# Independent nuclei and the faulted fraction of an (001) layer

**The result.** A flat silicon layer of thickness $t$ grows on (001). Stacking faults start from point nuclei, with areal density $N_s$ at the substrate interface and uniform volume density $N_v$ in the layer. Each fault is complete: it spreads along all four inclined {111} planes up to the surface. A surface point counts as enclosed if it lies inside at least one fault square. If the nuclei are independent (Poisson), the expected enclosed fraction of a laterally unbounded layer is

$$F_0=1-e^{-\Lambda},\qquad \Lambda=2N_st^2+\tfrac23N_vt^3 .$$

The comments below follow one assumption, the independence of the nuclei, through this formula.

## "Each fault encloses an area $2h^2$"

Put the nucleus at the origin, with $x,y,z$ along the cubic axes and $z$ along the growth direction. At height $h$ the four {111} planes through the nucleus cut the surface along $x+y=\pm h$ and $x-y=\pm h$. The enclosed region is therefore $|x|+|y|\le h$. This is a square with edges along ⟨110⟩, side $\sqrt2\,h$ and area $2h^2$.

For an interface nucleus $h=t$. The side is then $a=\sqrt2\,t$ and the area is $a^2=2t^2$. Volume nuclei lie at all depths $h$ between 0 and $t$ below the final surface, so they contribute

$$\int_0^t 2h^2N_v\,dh=\tfrac23N_vt^3 .$$

## "The fraction is one minus an exponential"

This is where independence enters. Fix a surface point $P$. The square is symmetric under inversion through its centre, so an interface nucleus covers $P$ exactly when the nucleus lies, in projection, in a square $S$ of side $a$ centred on $P$.

Place $N_sB$ nuclei independently and uniformly on an interface area $B$. Each one misses $S$ with probability $1-a^2/B$. Because they are independent, the probabilities multiply:

$$\left(1-\frac{a^2}{B}\right)^{N_sB}\;\longrightarrow\;e^{-N_sa^2}\qquad(B\to\infty).$$

The same product, taken over thin slices of the layer, gives the factor $e^{-2N_vt^3/3}$ for the volume nuclei. The areas of the squares do not require independence. The multiplication does.

## "But can a fault start inside an existing fault?"

One might expect a correction if nucleation were suppressed inside crystal that is already enclosed. It is zero if $N_v$ is the density of volume nuclei that would form without suppression.

Let a first nucleus sit at the origin and a later one at $(x_2,y_2,z_2)$ inside the first pyramid, so that $|x_2|+|y_2|\le z_2$. Any point of the second pyramid satisfies $|x-x_2|+|y-y_2|\le z-z_2$. The triangle inequality then gives

$$|x|+|y|\le (z-z_2)+z_2=z .$$

The second pyramid lies wholly inside the first. Deleting it leaves the union of the squares unchanged, and with it $F_0$. With $N_v$ counted in this way, this kind of dependence drops out because all the pyramids have the same slope.

## "Then which dependence matters?"

Nuclei that come in company. Suppose that one disturbance of the interface can start two faults. Take this model:

- A share $p$ of the interface nuclei belongs to pairs, and the rest are single.
- The two members of a pair are a distance $d\le a$ apart, in a random direction.
- Pairs, single nuclei and volume nuclei are independent of one another.

The density of all interface nuclei stays $N_s$. There are then $(1-p)N_s$ singles and $pN_s/2$ pairs per unit area.

Independence now holds between events, and the product rule may be used for those. A single covers $P$ if it lies in $S$, which has area $a^2$. A pair with displacement $\mathbf d$ covers $P$ if its first member lies in $S$ or in $S$ shifted by $-\mathbf d$. The area of that union is $2a^2-C(\mathbf d)$, where $C$ is the overlap of the two squares. With $\bar C$ the mean of $C$ over directions, the interface part of the exponent becomes

$$(1-p)N_sa^2+\frac{pN_s}{2}\left(2a^2-\bar C\right)=N_sa^2-\frac{pN_s}{2}\bar C .$$

## "The mean overlap"

Let $\mathbf d$ have components $d\cos\varphi$ and $d\sin\varphi$ along the edges of the square. For $d\le a$ the overlap is a rectangle of area

$$C=(a-d|\cos\varphi|)(a-d|\sin\varphi|).$$

The directional means are $2/\pi$ for $|\cos\varphi|$ and for $|\sin\varphi|$, and $1/\pi$ for their product. Hence

$$\bar C=a^2-\frac{4ad}{\pi}+\frac{d^2}{\pi}=2t^2-\frac{4\sqrt2\,td}{\pi}+\frac{d^2}{\pi}.$$

## "The first correction"

Within the pair model the fraction is

$$F=1-\exp\!\left(-\Lambda+\tfrac12pN_s\bar C\right).$$

Expanding to first order in $p$ gives

$$\boxed{\;\Delta F=-\tfrac12\,p\,N_s\,\bar C\,e^{-\Lambda}\;}$$

The sign is negative because a pair spends part of its area covering the same surface twice. At fixed $N_s$, less surface is left to be covered once.

## "Surely overlap is a second-order effect when faults are sparse"

For independent nuclei it is: $F_0=\Lambda-\Lambda^2/2+\dots$. For pairs it is not. Let $K$ be the number of squares that cover $P$. Its mean is $\Lambda$ in both models, but the expected number of overlapping couples above $P$ is

$$\left\langle\frac{K(K-1)}2\right\rangle=\frac{\Lambda^2}{2}+\frac{pN_s\bar C}{2}.$$

The first term comes from chance meetings and is quadratic in the densities. The second comes from partners and is linear in $N_s$. With $N_v=0$, the relative correction therefore tends to a finite value as the faults become sparse:

$$\frac{\Delta F}{F_0}\;\longrightarrow\;-\frac p2\,\frac{\bar C}{a^2}\qquad(N_s\to0).$$

A low fault density is no argument for independence.

## "How large is it in a thick power-device layer?"

Take a silicon layer of 100 µm with 10 interface nuclei per cm² and $N_v=0$. The squares have a side of 141 µm, and $\Lambda=$ 0.00200. The independent formula gives an enclosed fraction of 0.200 %.

For the pairs, assume a share $p=$ 0.2 and a separation $d=$ 20 µm. These two values define a model layer, and the corrections computed from them belong to that model. The mean overlap is then 0.826 of a full square, and

- the first correction is $\Delta F=$ −1.65 × 10⁻⁴;
- relative to $F_0$, this is a reduction of 8.25 %;
- the corrected fraction is 0.183 %.

The chance overlap that separates $F_0$ from the plain sum of areas is $\Lambda-F_0=$ 2.00 × 10⁻⁶. The pair correction is 83 times as large. Keeping the exponential while ignoring the pairs thus retains the smaller of the two overlap effects.

The two effects are equal, with the pair correction taken to first order, at a paired share of $p=$ 0.24 %. Above that share, pairing changes the fraction by more than the step from the plain sum $\Lambda$ to $1-e^{-\Lambda}$ does.

At what density of nuclei does chance overlap catch up with the pair correction? The plot shows the size of both relative to $F_0$ against $N_s$, with $t=$ 100 µm, $N_v=0$, $p=$ 0.2 and $d=$ 20 µm held fixed. Towards sparse faults the chance overlap keeps falling while the first-order pair correction levels off; the two curves cross near $N_s=$ 750 per cm², far above the density of the layer considered here.

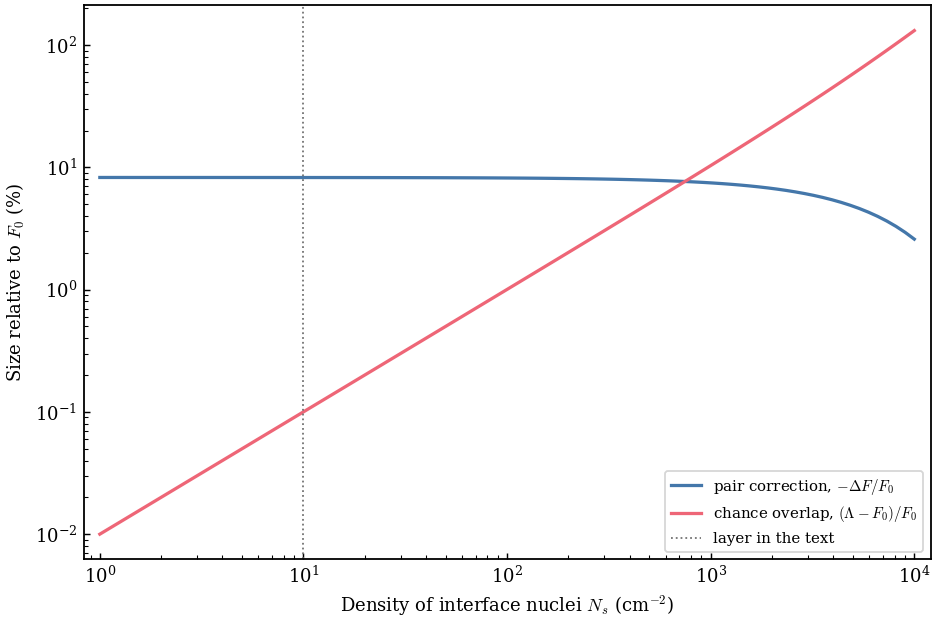

## "Does the thickness matter?"

It does, through $d/t$. The overlap share is

$$\frac{\bar C}{a^2}=1-\frac{2\sqrt2}{\pi}\frac dt+\frac{1}{2\pi}\frac{d^2}{t^2}\qquad(t\ge d/\sqrt2).$$

Its derivative with respect to $d/t$ is $(d/t-2\sqrt2)/\pi$, which is negative throughout this range. The overlap share therefore rises as the layer thickens, since the squares grow while the nuclei stay where they are. For the same $N_s$, $p$ and $d$:

| Thickness (µm) | $F_0$ (%) | Reduction relative to $F_0$ (%) |
|---:|---:|---:|
| 25 | 0.0125 | 3.82 |
| 50 | 0.0500 | 6.65 |
| 100 | 0.200 | 8.25 |

## "Could dependence also raise the fraction?"

Yes, if the nuclei avoid one another, but there is a ceiling. For any statistically homogeneous arrangement with the same densities, the probability that $K\ge1$ cannot exceed the mean of $K$. So $F\le\Lambda$, and the rise above the independent value obeys

$$F-F_0\le\Lambda-1+e^{-\Lambda}\le\frac{\Lambda^2}{2}.$$

In the layer above, the ceiling is the same 2.00 × 10⁻⁶ that measured the chance overlap. Mutual avoidance can at most remove that overlap. Pairing acts at first order in $N_s$, and in the model layer its effect is larger than this ceiling.

## "What exactly was counted?"

The sign of the correction depends on the answer. So far $N_s$ has counted every nucleus. Suppose instead that the count registers each pair once, so that it gives the density $M$ of events, and let a share $q$ of these events be pairs. With $N_v=0$ the exponent is then

$$M\left[a^2+q\left(a^2-\bar C\right)\right],\qquad q=\frac{p}{2-p}.$$

The second term is positive: the unregistered partner adds the part of its square that sticks out. Inserting $M$ for $N_s$ in the independent formula now gives too small a fraction.

With $M=$ 10 per cm² and the assumed $p$ and $d$, $q=$ 0.111 and the enclosed fraction is 1.93 % above $F_0$, where it was 8.25 % below when every nucleus was counted. The sign of the pair correction therefore follows from whether a quoted fault density refers to nuclei or to events; its size also depends on the paired share and, through $\bar C$, on the separation $d$.